# Snowplough dose at a moving trapping interface

**Lecturer:** Steam oxidation at high pressure and 700 °C turns phosphorus-doped silicon into oxide. Let $X$ be the oxide thickness grown and $bX$ the silicon thickness consumed. Between silicon and oxide moves a trapping layer of fixed width $d$, and its dose $N$ is the number of phosphorus atoms in it per unit area. The claim is

$$N(X)=b\,C_b\,m\,d\left[1-e^{-X/(md)}\right],$$

where $C_b$ is the phosphorus concentration in the silicon and $m=C_{\rm layer}/C_{\rm ox}$ compares the layer with the oxide just forming behind it.

**Student:** Which premises go into that?

**Lecturer:** Five:

1. The silicon is uniformly doped, and phosphorus doesn't diffuse in it.
2. The layer is well mixed, so $C_{\rm layer}=N/d$.
3. The ratio $m$ is constant. This is what "unsaturated" means here.
4. Phosphorus built into the oxide stays where it is.
5. The layer is empty at $X=0$.

## The general balance

**Student:** Start with the whole layer, then. What enters and what leaves?

**Lecturer:** While the oxide grows by $dX$, the front consumes silicon of thickness $b\,dX$ and collects $bC_b\,dX$ atoms per area. The new oxide has thickness $dX$ and takes $C_{\rm ox}\,dX=N\,dX/(md)$. With $s=bC_b$ and $\lambda=md$,

$$\frac{dN}{dX}=s-\frac{N}{\lambda}.$$

With $N(0)=0$ the solution is $N=s\lambda(1-e^{-X/\lambda})$, which is the claim.

**Student:** The silicon surface retreats by $bX$. Why isn't the exponent $bX/(md)$?

**Lecturer:** Because the atoms leave into new oxide, and its thickness is $X$. Test your version at the start. It would begin as $b^2C_bX$. But an empty layer has nothing to lose, so its dose must begin as the delivered amount, $bC_bX$. For $b\ne1$ the two disagree.

## Two sites are enough

**Student:** A differential equation hides the mechanism from me. Is there something smaller?

**Lecturer:** Follow one phosphorus atom after the front has reached it. It has two sites: layer and oxide. During growth $dX$ the oxide takes the fraction $dX/\lambda$ of the layer's atoms. Since the layer is well mixed, that fraction is each atom's probability of being taken. Let $p_L$ and $p_O$ be the probabilities of the two sites, and let $u$ be the oxide thickness grown since the atom arrived. Then

$$\frac{d}{du}\begin{pmatrix}p_L\\p_O\end{pmatrix}=K\begin{pmatrix}p_L\\p_O\end{pmatrix},\qquad K=\frac1\lambda\begin{pmatrix}-1&0\\1&0\end{pmatrix}.$$

**Student:** The second column is zero. Is that premise 4?

**Lecturer:** Yes, the oxide returns nothing. Now square the matrix: $K^2=-K/\lambda$. Every higher power is therefore a multiple of $K$, and the exponential series sums to

$$e^{Ku}=I+\lambda K\left(1-e^{-u/\lambda}\right)=\begin{pmatrix}e^{-u/\lambda}&0\\1-e^{-u/\lambda}&1\end{pmatrix}.$$

An atom that starts in the layer is still there with probability $e^{-u/\lambda}$.

**Student:** That is one atom. The claim is about a dose.

**Lecturer:** Add up the arrivals. Between oxide thicknesses $Y$ and $Y+dY$, $s\,dY$ atoms arrive per area. At thickness $X$ each has been through growth $u=X-Y$. The mean number still in the layer is

$$N(X)=\int_0^X s\,e^{-(X-Y)/\lambda}\,dY=s\lambda\left(1-e^{-X/\lambda}\right).$$

This equals the solution of the general balance at every $X$. The two-site model reproduces the result without approximation under the same premises.

**Student:** What does it tell me that the balance didn't?

**Lecturer:** It explains the final level. The mean oxide growth during an atom's stay is $\int_0^\infty e^{-u/\lambda}du=\lambda$. The final dose is the arrival rate times the mean stay, $N_\infty=s\lambda=bC_bmd$.

## Putting in numbers

**Student:** Give me a case I can check.

**Lecturer:** Take a model silicon layer with $C_b=$ 10¹⁹ cm⁻³. Assume $b=$ 0.44, $m=$ 50 and $d=$ 1 nm. The doses below belong to this model. They follow from

- $\lambda=md=$ 50 nm,
- $s=bC_b=$ 4.40 × 10¹⁸ cm⁻³,
- $N_\infty=s\lambda=$ 2.20 × 10¹³ cm⁻².

The phosphorus not in the layer is in the oxide, with dose $Q=sX-N$.

| $X$ (nm) | Delivered, $sX$ (cm⁻²) | Layer, $N$ (cm⁻²) | Oxide, $Q$ (cm⁻²) |
|---|---|---|---|
| 5 | 2.20 × 10¹² | 2.09 × 10¹² | 1.06 × 10¹¹ |
| 50 | 2.20 × 10¹³ | 1.39 × 10¹³ | 8.09 × 10¹² |
| 100 | 4.40 × 10¹³ | 1.90 × 10¹³ | 2.50 × 10¹³ |
| 250 | 1.10 × 10¹⁴ | 2.19 × 10¹³ | 8.81 × 10¹³ |

**Student:** In the first row the layer holds nearly everything delivered. How far may I use $N\approx bC_bX$?

**Lecturer:** Bound the error. The second derivative of $N$ is $-(s/\lambda)e^{-X/\lambda}$, which lies between $-s/\lambda$ and zero. Integrating twice from $X=0$, where the slope is $s$, gives

$$0\le sX-N\le\frac{sX^2}{2\lambda}.$$

Relative to the delivered dose, the shortfall is at most $X/(2\lambda)$. In the first row that bound is 5 percent, and the shortfall itself is 4.84 percent.

**Student:** And at the other end, when is the dose saturated?

**Lecturer:** Choose a fraction $f$ of $N_\infty$. Solving $1-e^{-X/\lambda}=f$ gives $X_f=\lambda\ln[1/(1-f)]$. For $f=$ 0.9 this is 115 nm of oxide.

Where does the layer stop keeping nearly all it collects and start to level off? The plot shows $N$ against $X$ on logarithmic axes, with $C_b=$ 10¹⁹ cm⁻³, $b=$ 0.44, $m=$ 50 and $d=$ 1 nm held fixed. The layer dose first follows the delivered dose $sX$, then bends towards $N_\infty$ around $X=\lambda=$ 50 nm, where the two limiting lines cross.

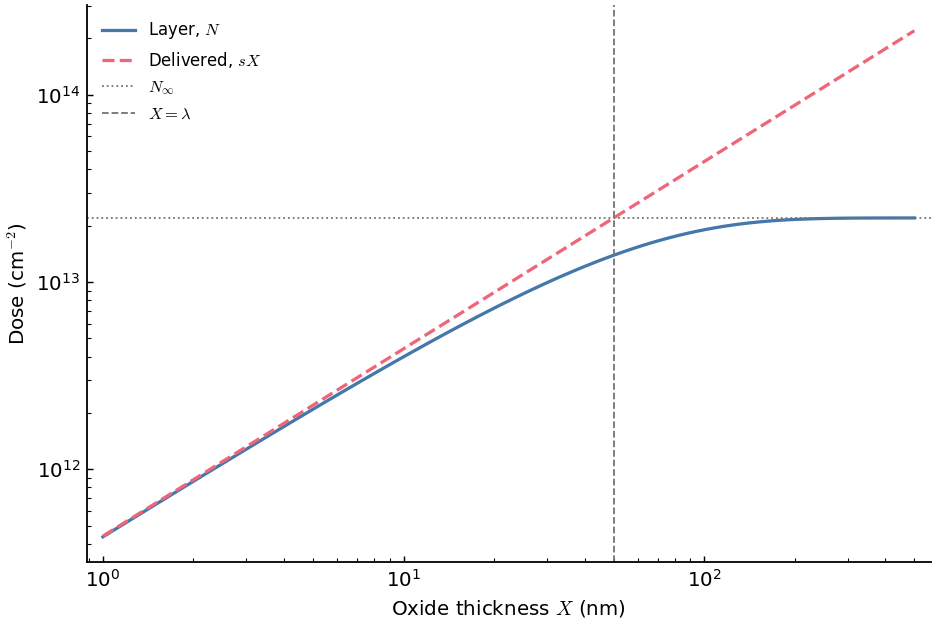

## What if the oxide comes in slabs?

**Student:** I would have built the small model differently. I'd grow three finite slabs of oxide and let each one share its phosphorus with the layer before it freezes. Doesn't that give the same answer?

**Lecturer:** Work it out. Let each slab have thickness $a$. The layer's old dose $N_{j-1}$ and the new arrivals $sa$ are shared between the layer and the slab:

$$N_{j-1}+sa=N_j+\frac{a}{\lambda}N_j.$$

The level $s\lambda$ reproduces itself in this equation. The distance from that level shrinks by the factor $1/(1+a/\lambda)$ with every slab. Starting empty,

$$N_j=s\lambda\left[1-\left(1+\frac a\lambda\right)^{-j}\right].$$

**Student:** The final level is right, but the exponential is gone.

**Lecturer:** For $X=$ 100 nm in three slabs, your model gives 1.72 × 10¹³ cm⁻², while the two-site model gives 1.90 × 10¹³ cm⁻². Yours is lower by 9.33 percent.

**Student:** Why lower?

**Lecturer:** The layer dose rises while a slab grows. Your rule fills the whole slab at the concentration belonging to the dose at the end of the step, so the slab takes too much. The algebra agrees: $1+a/\lambda<e^{a/\lambda}$ for $a>0$, so $(1+a/\lambda)^{-j}>e^{-ja/\lambda}$.

**Student:** So thinner slabs should repair it.

**Lecturer:** They do. Hold $X=na$ fixed and let the number of slabs $n$ grow. Then $(1+X/(n\lambda))^{-n}\to e^{-X/\lambda}$, and your model tends to the general result. With 300 slabs the remaining difference is 0.104 percent.

## Three more objections

**Student:** You call the layer unsaturated, and then you say its dose saturates. Isn't that a contradiction?

**Lecturer:** Two different things are meant. The dose stops rising because loss equals supply: at $N=N_\infty$ the oxide forms with $C_{\rm ox}=bC_b$ and carries away every atom delivered. No shortage of trapping sites is needed.

**Student:** Suppose there is a shortage. What changes?

**Lecturer:** Let the layer have $N_s$ sites per area, and replace premise 3 by $C_{\rm layer}=mC_{\rm ox}(1-N/N_s)$. At the steady level $C_{\rm ox}=bC_b$ still holds, so

$$N=N_\infty\left(1-\frac{N}{N_s}\right)\quad\Longrightarrow\quad N=\frac{N_\infty}{1+N_\infty/N_s}.$$

With an assumed $N_s=$ 5 × 10¹⁴ cm⁻², the final dose is 2.11 × 10¹³ cm⁻² instead of 2.20 × 10¹³ cm⁻². Letting $N_s\to\infty$ restores the unsaturated result.

**Student:** Does $m>1$ at least guarantee that the layer ends up more concentrated than the silicon?

**Lecturer:** No. The final layer concentration is $N_\infty/d=mbC_b$. It exceeds $C_b$ when $mb>1$, that is, when $m>1/b$. The extra factor appears because the silicon's phosphorus is spread over a different thickness of oxide. In our model $mb=$ 22, so the layer ends up enriched by that factor.

**Student:** My last objection is that this is high-pressure steam, yet your formula contains neither pressure nor time.

**Lecturer:** Both enter through $X(t)$. Multiply the balance by the growth rate:

$$\frac{dN}{dt}=\left(s-\frac N\lambda\right)\frac{dX}{dt}.$$

Supply and loss carry the same factor, so it cancels from the relation between $N$ and $X$. Take two runs at different pressures with the same $b$, $C_b$, $m$ and $d$. At equal oxide thickness they have equal layer doses, and the faster run gets there sooner. If pressure or temperature changes $m$, the new value goes into $\lambda=md$ and changes both the final dose and the thickness needed to approach it.

**Student:** Then I can summarise. Each atom swept up stays in the layer for a mean oxide growth $md$. Before much oxide has grown on that scale, the layer keeps nearly all it collects and $N\approx bC_bX$. Afterwards the new oxide removes atoms as fast as the front delivers them, and $N\to bC_bmd$.

**Lecturer:** And the two-site survival probability $e^{-u/(md)}$, summed over all arrivals, joins those two limits:

$$N(X)=b\,C_b\,m\,d\left[1-e^{-X/(md)}\right].$$